# Permissible self-heating before reverse-leakage runaway

## Result

A Schottky diode blocks a constant reverse voltage of magnitude $V$. Its thermionic leakage current has magnitude

$$
I(T)=B\,T^2 e^{-\phi/kT},
$$

where $T$ is the absolute junction temperature, $k$ the Boltzmann constant, $\phi>0$ the effective barrier as an energy at this voltage, and $B>0$ the product of junction area and Richardson constant. Leakage is the sole heat source. The junction has one uniform temperature, a heat capacity $C$ and a thermal resistance $R$ to an ambient at $T_a$. The quantities $\phi$, $B$, $C$ and $R$ don't depend on temperature.

The permissible rise $\Delta T_c=T_c-T_a$ is the least upper bound of the rises found in stable steady states when $R$ takes all positive values. It satisfies

$$
T_c-T_a=\frac{kT_c^2}{\phi+2kT_c},
$$

with the closed solution

$$
\boxed{\;\Delta T_c=\frac{\sqrt{\phi^2+4(kT_a)^2}-\phi}{2k}\;}
$$

For $kT_a\ll\phi$ this becomes $\Delta T_c\approx kT_a^2/\phi$. The thermal resistance and the current prefactor drop out, and the voltage enters through $\phi$ alone.

**Setting.** For a 4H-SiC diode with $\phi=$ 1.0 eV and $T_a=$ 425 K, the permissible rise is 15.5 K, so $T_c=$ 440.5 K. The short form $kT_a^2/\phi$ gives 15.6 K, which is too large by 0.13 %.

## A wrong attempt

**The following argument is wrong and so is its answer.** It uses a model diode with an assumed leakage power $P_a=$ 0.1 W at $T=T_a$ and an assumed thermal resistance $R=$ 40 K/W.

1. The leakage power is $P(T)=V\,I(T)$. Dividing by its value at ambient removes $V$ and $B$:

$$
P(T)=P_a\left(\frac{T}{T_a}\right)^2\exp\!\left[\frac{\phi}{k}\left(\frac1{T_a}-\frac1T\right)\right].
$$

2. In a steady state the heat produced equals the heat removed:

$$
P(T)=\frac{T-T_a}{R}.
$$

3. This equation has two solutions, $T_1=$ 431.0 K and $T_2=$ 457.8 K.

4. Heat balance can be met at $T_2$, so the heat sink can hold the junction there. Above $T_2$ no balance exists. The permissible rise is therefore $T_2-T_a=$ 32.8 K.

## The symptom

Increase the thermal resistance from 40 K/W to an assumed 44 K/W and solve the same balance again. Its upper solution moves from 457.8 K down to 454.4 K. Poorer cooling appears to give a cooler junction.

The heat flows show what a junction at the old $T_2$ would do. It still produces the same leakage power, but the larger resistance removes less heat. A surplus of 0.0745 W remains and warms the junction. The new solution lies below, while the surplus drives the temperature upwards, away from it.

## The faulty line

Steps 1 to 3 are correct. The fault is in step 4: "Heat balance can be met at $T_2$, so the heat sink can hold the junction there."

Equality of two heat flows makes the temperature stationary. Holding it also requires that a small excess temperature decays. That depends on the slopes of the two flows, which step 4 doesn't compare.

## Mended derivation

### Stability of a balance

Away from balance, the junction temperature obeys

$$
C\frac{dT}{dt}=P(T)-\frac{T-T_a}{R}.
$$

Let $T_s$ be a solution of the balance and $T=T_s+\theta$ with small $\theta$. To first order,

$$
RC\,\frac{d\theta}{dt}=(G-1)\,\theta,\qquad G=R\,P'(T_s).
$$

The disturbance decays for $G<1$ and grows for $G>1$. The number $G$ is the thermal loop gain: the extra rise that the extra leakage power would cause, per unit of temperature disturbance.

### Elimination of the thermal resistance

The logarithmic derivative of the leakage power is

$$
\frac{P'(T)}{P(T)}=\frac2T+\frac{\phi}{kT^2}=\frac{\phi+2kT}{kT^2}.
$$

The balance gives $R=(T_s-T_a)/P(T_s)$. Hence

$$
G=(T_s-T_a)\,\frac{\phi+2kT_s}{kT_s^2}.
$$

Both $R$ and the prefactor $VB$ have cancelled. Setting $G=1$ gives the equation for $T_c$ stated at the head of this entry.

### Closed solution

Write $x=T_s-T_a$. The condition $G<1$ reads $x(\phi+2kT_s)<kT_s^2$. Substituting $T_s=T_a+x$ and collecting terms gives

$$
kx^2+\phi x-kT_a^2<0.
$$

For $x>0$ the left side increases with $x$, and it is negative at $x=0$. It therefore has one positive zero, which is $\Delta T_c$. Balances with a smaller rise are stable, and balances with a larger rise are unstable.

At the zero, $\Delta T_c(\phi+k\Delta T_c)=kT_a^2$, so

$$
\frac{kT_a^2/\phi}{\Delta T_c}=1+\frac{k\,\Delta T_c}{\phi}.
$$

The short form thus overestimates the permissible rise by the fraction $k\Delta T_c/\phi$. This fraction tends to zero with $kT_a/\phi$.

### The two solutions and the limit

For each $T>T_a$, the resistance that would put the balance at $T$ is

$$
\rho(T)=\frac{T-T_a}{P(T)},\qquad
\frac{d\ln\rho}{dT}=\frac1{T-T_a}-\frac{P'(T)}{P(T)}=\frac{1-G(T)}{T-T_a}.
$$

Here $G(T)$ is the expression above with $T_s$ replaced by $T$. Thus $\rho$ rises up to $T_c$ and falls beyond it. It vanishes at $T_a$ and tends to zero for $T\to\infty$, because $P$ then grows as $T^2$. Its maximum is

$$
R_{\max}=\frac{\Delta T_c}{P(T_c)}.
$$

Three cases follow:

- **$R<R_{\max}$:** there are two balances, a stable one below $T_c$ and an unstable one above it.
- **$R=R_{\max}$:** the two merge at $T_c$. Since $\rho(T)\le R_{\max}$, the produced heat is at least the removed heat on both sides, so a small upward disturbance runs away. $T_c$ is the limit of the stable states and is not itself stable.
- **$R>R_{\max}$:** there is no balance, and the junction heats without a steady state.

As $R$ approaches $R_{\max}$ from below, the stable balance approaches $T_c$. This proves that $\Delta T_c$ is the least upper bound claimed in the result.

At which temperatures can a given thermal resistance balance the leakage heat, and which of these balances is stable? The plot shows $\rho(T)$ for the model diode with $\phi=$ 1.0 eV, $T_a=$ 425 K and $P_a=$ 0.1 W, together with a horizontal line at $R=$ 40 K/W. The line cuts the rising branch at the stable balance, 431.0 K, and the falling branch at the unstable one, 457.8 K, with the maximum at $T_c$ between them.

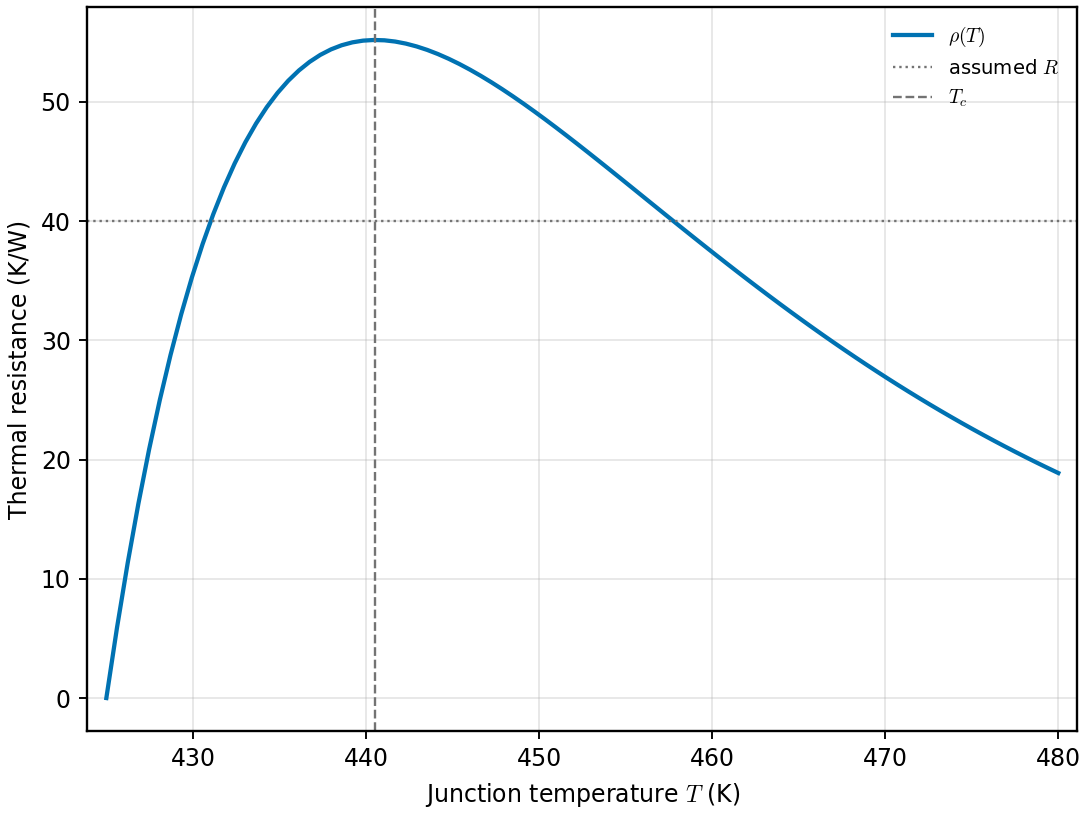

## Size of the error

For the model diode with $R=$ 40 K/W, the three temperatures compare as follows.

| State | $T$ (K) | Rise (K) | Loop gain $G$ |
|---|---|---|---|
| Stable balance $T_1$ | 431.0 | 6.03 | 0.404 |
| Limit $T_c$ | 440.5 | 15.5 | 1 |
| Unstable balance $T_2$ | 457.8 | 32.8 | 1.96 |

The wrong attempt permits 32.8 K instead of 15.5 K. The error is 17.2 K, and the permitted rise is too large by a factor of 2.11. At $T_2$ a small disturbance grows by a factor $e$ in 1.04 thermal time constants $RC$.

The size of this error belongs to the assumed $P_a$ and $R$. The falling branch of $\rho(T)$ shows how it varies: the error vanishes as $R\to R_{\max}$ and grows without bound as $R\to0$. The correct limit stays the same throughout.

## Consequences for use

**Cooling requirement.** The permissible rise doesn't depend on $R$, but reaching a stable state does. The model diode needs $R<R_{\max}=$ 55.2 K/W. With $R=$ 40 K/W it satisfies this condition and, when switched on at ambient temperature, settles at $T_1$.

**Meaning of the upper solution.** Between $T_1$ and $T_2$ one has $R<\rho(T)$, so more heat is removed than produced. A junction briefly heated to a temperature in this interval cools back to $T_1$. Above $T_2$ the inequality reverses and the temperature runs away. In this model $T_2$ is the threshold for a temporary excursion at one given $R$, whereas $T_c$ bounds the stable steady states for every $R$.

**Barrier lowering.** Differentiating $k\Delta T_c^2+\phi\Delta T_c=kT_a^2$ at fixed $T_a$ gives

$$
\frac{d\Delta T_c}{d\phi}=-\frac{\Delta T_c}{\phi+2k\Delta T_c}<0.
$$

A lower barrier therefore permits a larger rise. The cooling requirement nevertheless becomes stricter. Because $\rho$ is stationary at $T_c$, the shift of $T_c$ doesn't contribute to first order, and at fixed $B$

$$
\frac{d\ln(VR_{\max})}{d\phi}=\frac1{kT_c}>0.
$$

For an assumed lowering of 0.05 eV, the permissible rise goes from 15.5 K to 16.4 K, while the product $VR_{\max}$ falls to 26.8 % of its former value. A larger permissible rise is thus no sign of a larger margin against runaway.